## Appendix: Salt retention in the closure limit of a round hole

### The limit and its premises

A vapour converts the oxide wall of a long round hole into a solid salt. One volume of consumed oxide yields $\alpha>1$ volumes of salt, and the salt expands only into the opening. The hole has initial radius $a$. After consumption $x$, measured along the wall normal, the remaining oxide begins at radius $r=a+x$, and the free salt surface lies at radius $b$. The cross-section is the same at every depth considered, and the two ends of the hole are left out.

If all the salt stays where it forms, its area in the cross-section is

$$\pi(r^2-b^2)=\alpha\,\pi(r^2-a^2).$$

Setting $b=0$ gives the closure limit

$$r_0=a\sqrt{\frac{\alpha}{\alpha-1}},\qquad x_0=a\left(\sqrt{\frac{\alpha}{\alpha-1}}-1\right).$$

For a slot of initial width $w$, the corresponding condition $2\alpha x=w+2x$ gives $x_0=w/[2(\alpha-1)]$.

The assumption examined here is **complete retention of the salt during exposure**. It enters in the area balance, where the salt present is equated with the salt produced. It is now dropped, and the salt is allowed to sublime while it grows.

### Area balance with sublimation

Let the oxide wall recede at speed $v=dr/dt$, and let sublimation alone move the free salt surface back at speed $s$, measured along its normal. The ratio $\sigma=s/v$ is taken as constant, and the vapour leaves the hole without redepositing. Per unit depth, salt is produced on the perimeter $2\pi r$ and lost on the perimeter $2\pi b$:

$$\frac{d}{dt}\,\pi(r^2-b^2)=2\pi\alpha r v-2\pi b s.$$

Division by $2\pi v$ turns this into an equation in $r$:

$$b\frac{db}{dr}=-(\alpha-1)\,r+\sigma b.$$

With $u=b/r$ the variables separate:

$$\frac{dr}{r}=-\frac{u\,du}{u^2-\sigma u+\alpha-1}.$$

The process starts at $u=1$, $r=a$ and closes at $u=0$. As long as the denominator is positive on $0\le u\le1$, the wall radius at closure is therefore

$$r_c=a\exp\left[\int_0^1\frac{u\,du}{u^2-\sigma u+\alpha-1}\right],\qquad x_c=r_c-a.$$

For $\sigma=0$ the integral is $\tfrac12\ln[\alpha/(\alpha-1)]$, which restores $x_0$.

A salt layer starts to form if $\sigma<\alpha$. For $\alpha\ge2$ this also guarantees closure, because for $0<u\le1$

$$u^2-\sigma u+\alpha-1>u^2-\alpha u+\alpha-1=(1-u)(\alpha-1-u)\ge0,$$

and at $u=0$ the denominator is $\alpha-1>0$. For $1<\alpha<2$, closure requires the stronger condition $\sigma<2\sqrt{\alpha-1}$. Between that value and $\alpha$, the ratio $b/r$ tends to the larger root of the denominator, and the hole stays open while it widens.

### The first correction

Expanding the integrand to first order in $\sigma$ adds to the exponent the term

$$\sigma\int_0^1\frac{u^2\,du}{(u^2+\alpha-1)^2}
=\frac{\sigma}{2}\left[\frac{1}{\sqrt{\alpha-1}}\arctan\frac{1}{\sqrt{\alpha-1}}-\frac1\alpha\right].$$

The integral follows from the antiderivative

$$\frac{1}{2\sqrt{\alpha-1}}\arctan\frac{u}{\sqrt{\alpha-1}}-\frac{u}{2(u^2+\alpha-1)}.$$

Multiplication by $r_0$ gives the first correction to the consumption at closure:

$$\boxed{\;\delta x=\frac{\sigma a}{2}\sqrt{\frac{\alpha}{\alpha-1}}\left[\frac{1}{\sqrt{\alpha-1}}\arctan\frac{1}{\sqrt{\alpha-1}}-\frac1\alpha\right]\;}$$

The same result follows from the area lost. To first order, sublimation acts on the uncorrected salt surface $b_0(r)=\sqrt{\alpha a^2-(\alpha-1)r^2}$ and removes the area $2\pi\sigma\int_a^{r_0}b_0\,dr$. Near closure, each further step $dr$ of the wall fills the opening by a net area $2\pi(\alpha-1)r_0\,dr$. Hence

$$\delta x=\frac{\sigma}{(\alpha-1)\,r_0}\int_a^{r_0}b_0\,dr.$$

The correction is positive, so sublimation postpones closure. The full expression is also convex in $\sigma$: the integrand is convex in $\sigma$, and the exponential is increasing and convex. The first-order result $x_0+\delta x$ therefore never exceeds $x_c$ in the range where the hole closes.

### Size in a hole in low-density oxide

The hole has a diameter of 100 nm, so $a=$ 50 nm. The oxide is treated as a homogeneous medium whose pores take up no salt. If the salt formed per formula unit of oxide and the density of the salt are fixed, $\alpha$ is proportional to the oxide density. The model assumes $\alpha=$ 3.2 for dense oxide and a relative density of 0.8 for the low-density oxide, which gives $\alpha=$ 2.56. It further assumes $v=$ 0.05 nm/s and $s=$ 0.01 nm/s, so that $\sigma=$ 0.20.

With complete retention, the hole closes after a consumption of $x_0=$ 14.1 nm. The first correction is $\delta x=$ 0.960 nm, or 6.8 % of $x_0$. The full integral gives $x_c=$ 15.1 nm, a shift of 1.04 nm. At the assumed wall speed, the first correction delays closure by 19 s.

The full consumption at closure $x_c$ is compared with the first-order result $x_0+\delta x$ as $\sigma$ varies, with $a=$ 50 nm and $\alpha=$ 2.56 held fixed. Both curves leave the complete-retention value $x_0$ with the same slope, but $x_c$ bends upward, so the first correction increasingly understates the delay of closure.

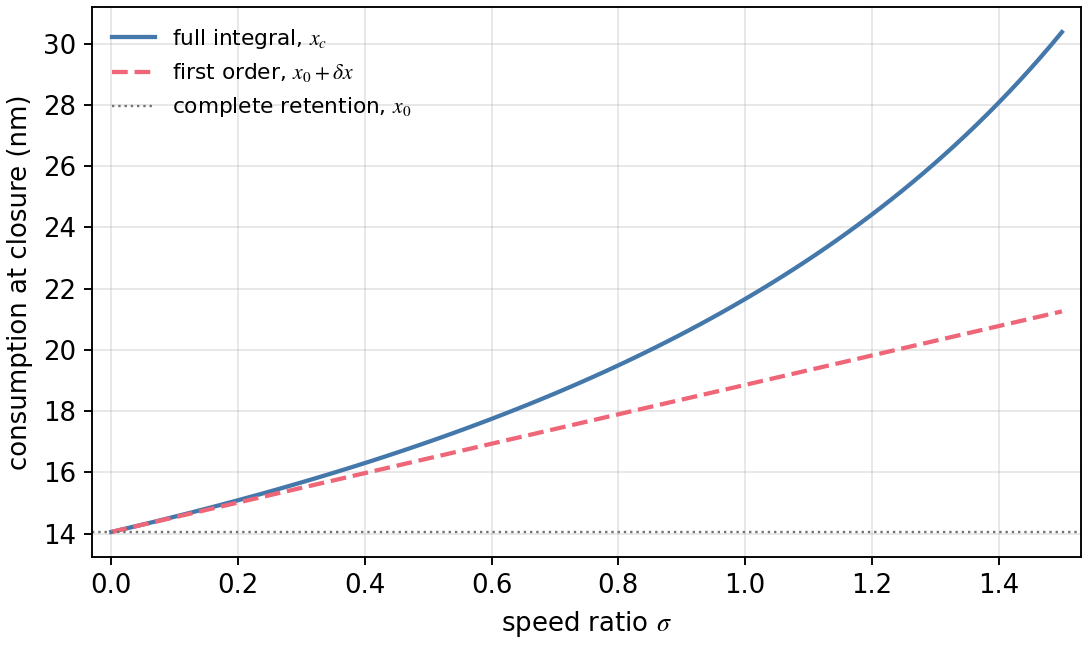

The next table keeps $\alpha$ and $a$ fixed and raises the sublimation speed by factors of 2 and 4.

| $\sigma$ | $x_0+\delta x$ (nm) | $x_c$ (nm) |
|---:|---:|---:|
| 0.20 | 15.0 | 15.1 |
| 0.40 | 16.0 | 16.3 |
| 0.80 | 17.9 | 19.5 |

The low density enters through $\alpha$. For dense oxide with the same $a$ and $\sigma$, the model gives $x_0=$ 10.3 nm and $\delta x=$ 0.527 nm, or 5.1 % of $x_0$. Lowering the density thus raises the limit and also makes it more sensitive to sublimation, both in absolute and in relative terms.

### Why the hole responds less than a slot

In a slot, the producing and the subliming surfaces have equal area. The salt thickness on each side is $(\alpha-\sigma)x$, and closure occurs at

$$x_c=\frac{w}{2(\alpha-1-\sigma)},\qquad \delta x=\frac{\sigma w}{2(\alpha-1)^2},$$

provided $\sigma<\alpha-1$. The relative first correction is $\sigma/(\alpha-1)$, which is 13 % for the parameters above, against 6.8 % in the hole.

The difference comes from the perimeters. In the hole, the subliming perimeter $2\pi b$ shrinks while the producing perimeter $2\pi r$ grows. The fraction of the produced salt that has sublimed by closure is

$$\frac{\sigma}{\alpha}\,\frac{\int_a^{r_c}b\,dr}{\int_a^{r_c}r\,dr}<\frac{\sigma}{\alpha},$$

whereas in the slot it equals $\sigma/\alpha$. For the model hole the fraction is 4.7 %, and for the slot it is 7.8 %.

For a process that must keep the hole open, $x_0$ is thus a safe bound with respect to this assumption: under the stated premises, sublimation during exposure can only increase the consumption at which the hole closes.